## The sonic limit of the vapour flow in a heat pipe

A heat pipe carries heat from its evaporator to its condenser as the latent heat of a stream of vapour. For a given state of the vapour at the closed end of the evaporator, the conservation laws set an upper bound on the mass flux of a steady stream. At that bound the vapour leaves the evaporator at the speed of sound, and the corresponding heat load is the **sonic limit** $Q_s$. We derive the bound, locate the section at which it is reached, and obtain the state of the vapour along the whole evaporator.

### Notation and premises

The vapour core is a straight channel of cross-sectional area $A_v$, bounded at the side by a wick filled with liquid. The axial coordinate $z$ runs from the closed end, $z=0$, to the evaporator exit, $z=L_e$. The vapour has static pressure $p$, density $\rho$, static temperature $T$ and axial velocity $u$, counted positive towards the condenser. Its mass flux is $G=\rho u$. The subscript $0$ marks values at the closed end, and the subscript $e$ values at the exit. Enthalpy $h$, entropy $s$ and the heat capacities are taken per unit mass, and $R=k_B/m$ is the specific gas constant of a vapour whose particles have mass $m$.

The premises are as follows.

1. **Steady one-dimensional flow.** The quantities $p$, $\rho$, $T$ and $u$ are uniform over each cross-section and continuous in $z$. The area $A_v$ is constant, and the end wall is impermeable, so that $u(0)=0$.
2. **Ideal gas of fixed composition.** The vapour has constant heat capacities, with ratio $\gamma=c_p/c_v>1$. It neither condenses nor reacts within the core.
3. **No friction and no body force.** Viscous stresses and gravity are omitted.
4. **Mass addition normal to the axis.** Vapour enters the core at a rate $\mu(z)$ per unit length, continuous and positive for $0\le z\le L_e$. It brings no axial momentum with it.
5. **Uniform total enthalpy of the added vapour.** Each unit of added mass brings the same sum $h_{\mathrm{in}}$ of enthalpy and kinetic energy. No other energy crosses the side of the core, and axial conduction in the vapour is omitted.
6. **Steady liquid supply.** The wick returns as much liquid as evaporates. This liquid enters the evaporator with the enthalpy $h_l(T_0)$ of saturated liquid at $T_0$, and its kinetic energy is omitted. No heat leaves the evaporator by conduction along the wall or the wick.
7. **Saturation at the closed end.** The vapour at rest at $z=0$ has the saturation pressure of the liquid, $p_0=p_{\mathrm{sat}}(T_0)$.

By premise 2 the equations of state are

$$
p=\rho RT,\qquad dh=c_p\,dT,\qquad c_p=\frac{\gamma R}{\gamma-1}. \tag{1}
$$

The speed of sound $c$ of such a gas and the Mach number $M$ are

$$
c=\sqrt{\gamma RT},\qquad M=\frac{u}{c}, \tag{2}
$$

from which follow the two identities $\rho u^2=\gamma pM^2$ and $u^2=(\gamma-1)c_pTM^2$.

### Conservation laws in the core

Take as control volume the slice of the core between $z$ and $z+dz$.

**Mass.** The flow leaving through the downstream face exceeds the flow entering through the upstream face by the mass $\mu\,dz$ added at the side in unit time. Since $G(0)=0$,

$$
A_v\frac{dG}{dz}=\mu(z),\qquad G(z)=\frac{1}{A_v}\int_0^z\mu(z')\,dz'. \tag{3}
$$

Because $\mu$ is positive, $G$ increases strictly along the evaporator and takes its largest value, $G_e$, at the exit.

**Axial momentum.** Momentum crosses a section at the rate $A_v\rho u^2$, and by premise 4 none enters at the side. The side boundary is parallel to the axis, so the pressure on it has no axial component, and by premise 3 it exerts no shear. The net axial force on the slice is therefore the difference $-A_v\,dp$ of the pressure forces on its two faces. Equating this force to the net outflow of momentum gives

$$
-dp=d(\rho u^2)=G\,du+u\,dG. \tag{4}
$$

The pressure drop has two parts. The term $G\,du$ accelerates the vapour that is already in the core, and the term $u\,dG$ brings the newly added vapour from zero axial velocity to the velocity of the stream. Integration from the closed end, where $u=0$, yields

$$
p+\rho u^2=p_0. \tag{5}
$$

**Energy.** The stream carries the energy $h+u^2/2$ per unit mass, the flow work being included in $h$. By premise 5 the added vapour is the sole source of energy for the slice, so

$$
\frac{d}{dz}\left[G\left(h+\frac{u^2}{2}\right)\right]=h_{\mathrm{in}}\frac{dG}{dz}. \tag{6}
$$

As $h_{\mathrm{in}}$ is constant and $G(0)=0$, this integrates to $G\,(h+u^2/2)=G\,h_{\mathrm{in}}$. For $z>0$ we may divide by $G$, and we find $h+u^2/2=h_{\mathrm{in}}$. Letting $z\to0$, where $u\to0$ and $T\to T_0$, identifies the constant as $h_{\mathrm{in}}=h(T_0)$. With Eq. (1),

$$
c_pT+\frac{u^2}{2}=c_pT_0. \tag{7}
$$

The stagnation temperature $T+u^2/(2c_p)$ thus has the same value at every section, namely the temperature $T_0$ of the vapour at the closed end.

### Heat load and mass flux

Now take the whole evaporator, with its wall, wick and core, as the control volume. Heat enters at the rate $Q$. Liquid enters at the mass flow rate $\dot m=A_vG_e$ with enthalpy $h_l(T_0)$, and vapour leaves at the same rate with the energy $h_e+u_e^2/2$ per unit mass. By premise 6 and Eq. (7),

$$
Q+\dot m\,h_l(T_0)=\dot m\left(h_e+\frac{u_e^2}{2}\right)=\dot m\,h(T_0).
$$

The enthalpy of an ideal gas does not depend on pressure, so $h(T_0)$ is the enthalpy of saturated vapour at $T_0$. The difference $h(T_0)-h_l(T_0)$ is then the latent heat $h_{fg}$ at $T_0$, and

$$
Q=A_vG_e\,h_{fg}. \tag{8}
$$

Equation (8) already contains the kinetic energy of the stream, since by Eq. (7) the vapour gains that energy at the expense of its own enthalpy. At fixed $T_0$, the largest heat load is found by finding the largest mass flux.

### The largest mass flux

At any section with $z>0$, Eqs. (1), (5) and (7) and the definition $G=\rho u$ are four relations among the five quantities $p$, $\rho$, $T$, $u$ and $G$. We eliminate the first three to obtain $G$ as a function of $u$. Multiplying Eq. (7) by $R/c_p=(\gamma-1)/\gamma$ gives

$$
RT=RT_0-\frac{\gamma-1}{2\gamma}\,u^2. \tag{9}
$$

With $\rho=G/u$, the pressure is $p=GRT/u$ and the momentum flux is $\rho u^2=Gu$. Equation (5) becomes $G\,(RT/u+u)=p_0$. On inserting Eq. (9), the terms proportional to $u$ combine with the coefficient $1-(\gamma-1)/(2\gamma)=(\gamma+1)/(2\gamma)$, so that

$$
G\left[\frac{RT_0}{u}+\frac{\gamma+1}{2\gamma}\,u\right]=p_0. \tag{10}
$$

The first term in the bracket falls with $u$ and the second rises. Let $c_*$ be the velocity at which they are equal, and measure $u$ in this unit:

$$
c_*=\sqrt{\frac{2\gamma RT_0}{\gamma+1}},\qquad w=\frac{u}{c_*}. \tag{11}
$$

The bracket is then $(RT_0/c_*)(1/w+w)$. Since $p_0/(RT_0)=\rho_0$, Eq. (10) takes the form

$$
G=\rho_0c_*\,\frac{w}{1+w^2}. \tag{12}
$$

Define the flux $G_*$, which is the value of $G$ at $w=1$, and the reduced flux $g$ by

$$
G_*=\frac{\rho_0c_*}{2}=\rho_0\sqrt{\frac{\gamma RT_0}{2(\gamma+1)}},\qquad g=\frac{G}{G_*}=\frac{2w}{1+w^2}. \tag{13}
$$

Subtracting $g$ from unity leaves a square:

$$
1-g=\frac{(1-w)^2}{1+w^2}\ge0. \tag{14}
$$

Hence no section can carry a flux greater than $G_*$, and equality holds if and only if $w=1$. The bound follows from the balances at a single section, whatever the distribution of evaporation upstream of it.

### The state of largest flux is sonic

Dividing Eq. (12) by $u=c_*w$ gives the density, and inserting Eq. (11) into Eq. (9) gives the temperature:

$$
\frac{\rho}{\rho_0}=\frac{1}{1+w^2},\qquad \frac{T}{T_0}=1-\frac{\gamma-1}{\gamma+1}\,w^2. \tag{15}
$$

The square of the Mach number, $M^2=c_*^2w^2/(\gamma RT)$, is then

$$
M^2=\frac{2w^2}{\gamma+1-(\gamma-1)w^2},\qquad 1-M^2=\frac{(\gamma+1)(1-w^2)}{\gamma+1-(\gamma-1)w^2}. \tag{16}
$$

The denominator equals $(\gamma+1)T/T_0$ and is positive. The flow is therefore subsonic for $w<1$, sonic for $w=1$ and supersonic for $w>1$. The state of largest flux is the sonic state, and $c_*$ is the speed of sound in that state.

We mark the sonic state with an asterisk. Setting $w=1$ in Eq. (15), and using $p/p_0=(\rho/\rho_0)(T/T_0)$, we obtain

$$
\frac{\rho_*}{\rho_0}=\frac12,\qquad \frac{T_*}{T_0}=\frac{2}{\gamma+1},\qquad \frac{p_*}{p_0}=\frac{1}{\gamma+1}. \tag{17}
$$

The density at the sonic section is half that at the closed end for every value of $\gamma$.

### Where the sonic state is reached

The heating fixes $G(z)$ through Eq. (3), and with it $g(z)$. The velocity follows from Eq. (13), which is the quadratic equation $gw^2-2w+g=0$. For $0<g\le1$ its roots are

$$
w_-=\frac{1-\sqrt{1-g^2}}{g}=\frac{g}{1+\sqrt{1-g^2}},\qquad w_+=\frac{1+\sqrt{1-g^2}}{g}. \tag{18}
$$

Their product is unity, so that $w_-<1<w_+$ for $g<1$, and they merge at $g=1$. As $g\to0$, the root $w_-$ tends to zero while $w_+$ diverges. The condition $u(0)=0$ selects $w_-$ near the closed end.

A continuous solution cannot pass from one root to the other at a section where they are distinct. Since $g$ increases strictly with $z$ and its exit value $g_e$ cannot exceed unity,

$$
g(z)<g_e\le1\qquad\text{for }z<L_e.
$$

The roots are thus distinct at every section upstream of the exit, and the solution stays on the subsonic root throughout. The sonic state cannot occur inside the evaporator, because the vapour added beyond such a section would raise $g$ above unity, contrary to Eq. (14). It occurs at the exit when $g_e=1$.

The remaining profiles follow from $w=w_-$. Equation (13) gives $1+w^2=2w/g$, so the density ratio in Eq. (15) is $g/(2w)$. For the pressure, Eq. (5) gives $p=p_0-G_*c_*\,gw$, in which $G_*c_*=\rho_0c_*^2/2=\gamma p_0/(\gamma+1)$ and $gw=1-\sqrt{1-g^2}$. Therefore

$$
\frac{\rho}{\rho_0}=\frac{1+\sqrt{1-g^2}}{2},\qquad \frac{p}{p_0}=\frac{1+\gamma\sqrt{1-g^2}}{\gamma+1}. \tag{19}
$$

Equations (15), (18) and (19) give continuous profiles with positive pressure, density and temperature for every distribution of evaporation with $g_e\le1$. A steady flow therefore exists for each exit flux up to and including $G_*$, and none exists above it.

### The sonic limit

Putting $G_e=G_*$ in Eq. (8) gives the largest heat load:

$$
\boxed{\,Q_s=A_v\,\rho_0\,h_{fg}\sqrt{\frac{\gamma RT_0}{2(\gamma+1)}}\,} \tag{20}
$$

Here $\rho_0$ and $T_0$ belong to the vapour at the closed end of the evaporator, $h_{fg}$ is the latent heat at $T_0$, and $R$ is the specific gas constant. The result holds under premises 1 to 6. Premise 7 fixes the density as $\rho_0=p_{\mathrm{sat}}(T_0)/(RT_0)$ and turns it into

$$
Q_s=A_v\,h_{fg}\,p_{\mathrm{sat}}(T_0)\sqrt{\frac{\gamma}{2(\gamma+1)RT_0}}. \tag{21}
$$

Neither $L_e$ nor the form of $\mu(z)$ appears. The limiting axial heat flux $Q_s/A_v$ is determined by the fluid and the temperature $T_0$. For a load below the limit, Eq. (8) shows that $g_e=Q/Q_s$.

### Choking

The differential form of the balances shows how the stream approaches the limit. Divide Eq. (4) by $p$, divide the differential of Eq. (7) by $c_pT$, and take the logarithmic differential of $G=\rho u$. With the identities below Eq. (2), the results are

$$
\frac{dp}{p}=-\gamma M^2\left(\frac{du}{u}+\frac{dG}{G}\right),\qquad \frac{dT}{T}=-(\gamma-1)M^2\,\frac{du}{u},\qquad \frac{d\rho}{\rho}=\frac{dG}{G}-\frac{du}{u}.
$$

The gas law requires $dp/p=d\rho/\rho+dT/T$. Substituting the three expressions and collecting the terms in $du/u$ on one side gives

$$
(1-M^2)\,\frac{du}{u}=(1+\gamma M^2)\,\frac{dG}{G}. \tag{22}
$$

Added mass accelerates a subsonic stream, and the fractional gain in velocity for a given fractional gain in flux grows without bound as $M\to1$. At $Q=Q_s$ the gradient $du/dz$ diverges at the exit, although $u$ itself stays finite.

The same identities put Eqs. (5) and (7) in terms of the Mach number:

$$
\frac{p_0}{p}=1+\gamma M^2,\qquad \frac{T_0}{T}=1+\frac{\gamma-1}{2}M^2. \tag{23}
$$

To find how the load responds to the pressure at the exit, solve the second of Eqs. (19) for $g$ and put $g_e=Q/Q_s$:

$$
\frac{Q}{Q_s}=\sqrt{1-\frac{1}{\gamma^2}\left[(\gamma+1)\frac{p_e}{p_0}-1\right]^2},\qquad \frac{p_0}{\gamma+1}\le p_e\le p_0. \tag{24}
$$

This curve is a quarter of an ellipse. At $p_e=p_0$ the load is zero. For small loads, the expansion $\sqrt{1-g^2}=1-g^2/2+\dots$ in Eq. (19), together with $G_*^2=\gamma\rho_0p_0/[2(\gamma+1)]$, gives $p_0-p_e=G_e^2/\rho_0$ to leading order. The load thus starts as the square root of the pressure drop. As $p_e$ is lowered further at fixed $T_0$, the load rises and reaches $Q_s$ at $p_e=p_*$. There the square bracket in Eq. (24) vanishes, and so does the slope $dQ/dp_e$.

No solution in the evaporator has an exit pressure below $p_*$. If the condenser is held at a lower pressure, the rest of the pressure drop must take place beyond the exit. Since no property of the downstream part of the pipe entered Eq. (14), no cooling of the condenser can raise the load above $Q_s$ at the given $T_0$. The flow is then said to be **choked**.

### Entropy and stagnation pressure

Although the flow is frictionless, its specific entropy varies along the core. The Gibbs relation is $T\,ds=dh-dp/\rho$. Equation (7) gives $dh=-u\,du$, and Eq. (4) gives $-dp/\rho=u\,du+u^2\,dG/G$. The terms in $du$ cancel, leaving

$$
ds=\frac{u^2}{T}\,\frac{dG}{G}=\gamma RM^2\,\frac{dG}{G}. \tag{25}
$$

The entropy rises wherever mass is added to the moving stream. The surviving term comes from $u\,dG$ in Eq. (4), that is, from the mixing of vapour that has no axial velocity with vapour that has velocity $u$.

For the gas of Eq. (1), $s-s_0=c_p\ln(T/T_0)-R\ln(p/p_0)$. Define the local stagnation pressure $p_t$ as the pressure reached on bringing the stream to rest isentropically. The temperature then returns to $T_0$, so $p_t=p\,(T_0/T)^{\gamma/(\gamma-1)}$, or equivalently $p_t=p_0\exp[-(s-s_0)/R]$. At the sonic section, Eq. (17) gives

$$
\frac{p_{t*}}{p_0}=\exp\left(-\frac{s_*-s_0}{R}\right)=\frac{1}{\gamma+1}\left(\frac{\gamma+1}{2}\right)^{\gamma/(\gamma-1)}. \tag{26}
$$

By Eq. (25) this ratio is less than unity. The stagnation temperature is uniform along the evaporator, whereas the stagnation pressure falls, and so does the stagnation density $p_t/(RT_0)$. This is why the place at which $\rho_0$ is taken must be specified: using the stagnation density of the exit stream in Eq. (20) would lower the result by the factor in Eq. (26).

### Dependence on temperature and degree of saturation

To follow $Q_s$ as $T_0$ changes we need the saturation curve, and we add an eighth premise: the latent heat is constant over the temperatures considered, and the specific volume of the liquid is omitted beside that of the vapour. The Clausius–Clapeyron equation for an ideal vapour then reads $d\ln p_{\mathrm{sat}}/dT=h_{fg}/(RT^2)$. Integrating from a reference temperature $T_r$ gives

$$
p_{\mathrm{sat}}(T)=p_{\mathrm{sat}}(T_r)\exp\left[\frac{h_{fg}}{R}\left(\frac{1}{T_r}-\frac{1}{T}\right)\right]. \tag{27}
$$

According to Eq. (21), $Q_s$ is proportional to $p_{\mathrm{sat}}(T_0)/\sqrt{T_0}$. Hence

$$
\frac{Q_s(T_0)}{Q_s(T_r)}=\sqrt{\frac{T_r}{T_0}}\,\exp\left[\frac{h_{fg}}{R}\left(\frac{1}{T_r}-\frac{1}{T_0}\right)\right], \tag{28}
$$

and logarithmic differentiation yields

$$
\frac{d\ln Q_s}{d\ln T_0}=B-\frac12,\qquad B=\frac{h_{fg}}{RT_0}. \tag{29}
$$

In the range where $B>1/2$, the sonic limit rises with temperature. A prescribed load $Q$ then requires a closed-end temperature at least as high as the root $T_{\min}$ of $Q_s(T_{\min})=Q$.

The saturation curve also gives the saturation ratio $S=p/p_{\mathrm{sat}}(T)$ of the moving vapour. Take $T_r=T_0$ in Eq. (27) and use premise 7 to write $\ln S=B\,(T_0/T-1)+\ln(p/p_0)$. With Eq. (23),

$$
\ln S=\frac{\gamma-1}{2}BM^2-\ln(1+\gamma M^2),\qquad S_*=\frac{\exp[(\gamma-1)B/2]}{\gamma+1}. \tag{30}
$$

Since $\ln(1+x)<x$ for $x>0$, the condition $B\ge2\gamma/(\gamma-1)$ is sufficient for $S>1$ at every section with $M>0$. Under this condition the cooling lowers the saturation pressure by a larger factor than the acceleration lowers the pressure. Premise 2 then amounts to assuming that the vapour stays supersaturated while it crosses the evaporator, and Eq. (20) is the limit for such a vapour.

### Numerical illustration: a model caesium heat pipe

Consider a pipe with a circular core of diameter 10 mm and a closed-end temperature of 600 K. The working fluid is a model of caesium. Its vapour is assumed to be a monatomic ideal gas with $\gamma=5/3$, and the atomic mass is 132.9 amu. We assume a saturation pressure of 500 Pa at this temperature and a constant latent heat of 550 kJ/kg. These two values are round parameters of the model, and the results below are the model's.

The specific gas constant is $R=k_B/m$ = 62.6 J/(kg K), and the density at the closed end is $\rho_0=p_0/(RT_0)$ = 13.3 g/m³. Equation (11) gives the sonic velocity $c_*$ = 217 m/s, and Eq. (13) the largest mass flux, $G_*$ = 1.44 kg/(m² s). The core has the area $A_v$ = 78.5 mm², so the choked stream carries 0.113 g/s. By Eq. (20) the sonic limit is

$Q_s$ = **62.3 W**,

which corresponds to an axial heat flux of 79.3 W/cm² in the core.

If the evaporation is uniform along the evaporator and the pipe runs at this load, then $g=z/L_e$. Equations (15), (16), (18) and (19) give the following profiles.

| $z/L_e$ | $u$ (m/s) | $M$ | $p$ (Pa) | $T$ (K) | $\rho/\rho_0$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 500 | 600 | 1 |
| 1/4 | 27.5 | 0.110 | 490.1 | 597.6 | 0.984 |
| 1/2 | 58.0 | 0.234 | 458.1 | 589.2 | 0.933 |
| 3/4 | 97.8 | 0.401 | 394.2 | 569.4 | 0.831 |
| 9/10 | 135.8 | 0.572 | 323.7 | 541.1 | 0.718 |
| 1 | 216.6 | 1 | 187.5 | 450.0 | 1/2 |

At the exit, the static pressure of 187.5 Pa and the momentum flux $G_*c_*$ = 312.5 Pa add up to $p_0$, as Eq. (5) requires. By Eq. (19), half of the total pressure drop has occurred where $\sqrt{1-g^2}=1/2$, that is, at $z/L_e=\sqrt3/2$. The other half takes place in the last 13.4 per cent of the evaporator. The stagnation pressure of the exit stream is, by Eq. (26), 0.770 times $p_0$.

The state of the vapour changes slowly over the first half of the evaporator and ever faster towards the exit, as the figure shows for $M$, $T/T_0$, $\rho/\rho_0$ and $p/p_0$ with uniform evaporation, $Q=Q_s$ and $\gamma=5/3$. All four curves meet the exit with a vertical tangent: the Mach number reaches unity, while the temperature, density and pressure fall to 0.75, 1/2 and 0.375 of their closed-end values. The vertical line at $z/L_e$ = 0.866 marks the section by which half of the pressure drop has occurred.

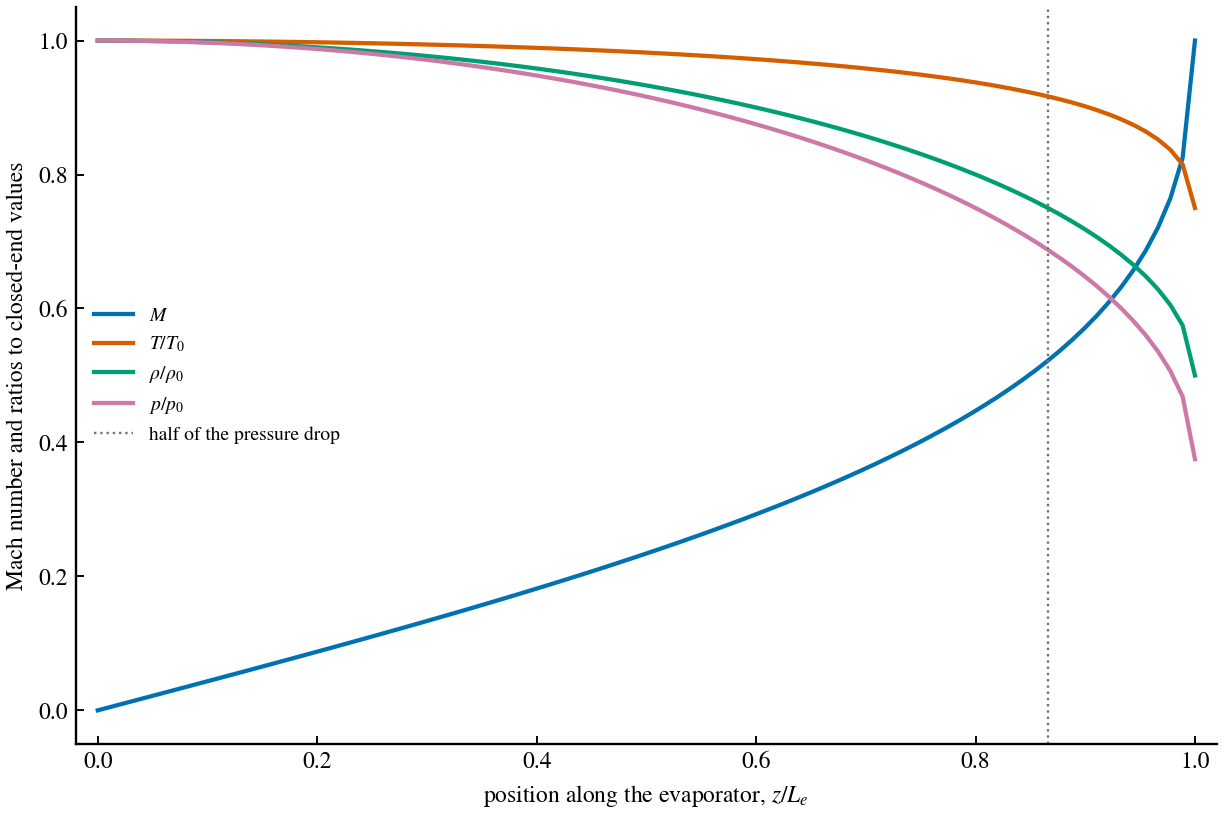

The reduced latent heat is $B$ = 14.7, which exceeds $2\gamma/(\gamma-1)=5$. The model vapour is therefore supersaturated at every section beyond the closed end, and Eq. (30) gives $S_*$ = 50 at the exit.

By Eq. (29), the sonic limit at 600 K rises by 2.36 per cent for each kelvin of closed-end temperature. A load of 100 W exceeds $Q_s$ at this temperature and cannot be carried steadily, however cold the condenser. Solving Eq. (28) for that load shows that the closed end of the model pipe must reach at least $T_{\min}$ = 621 K.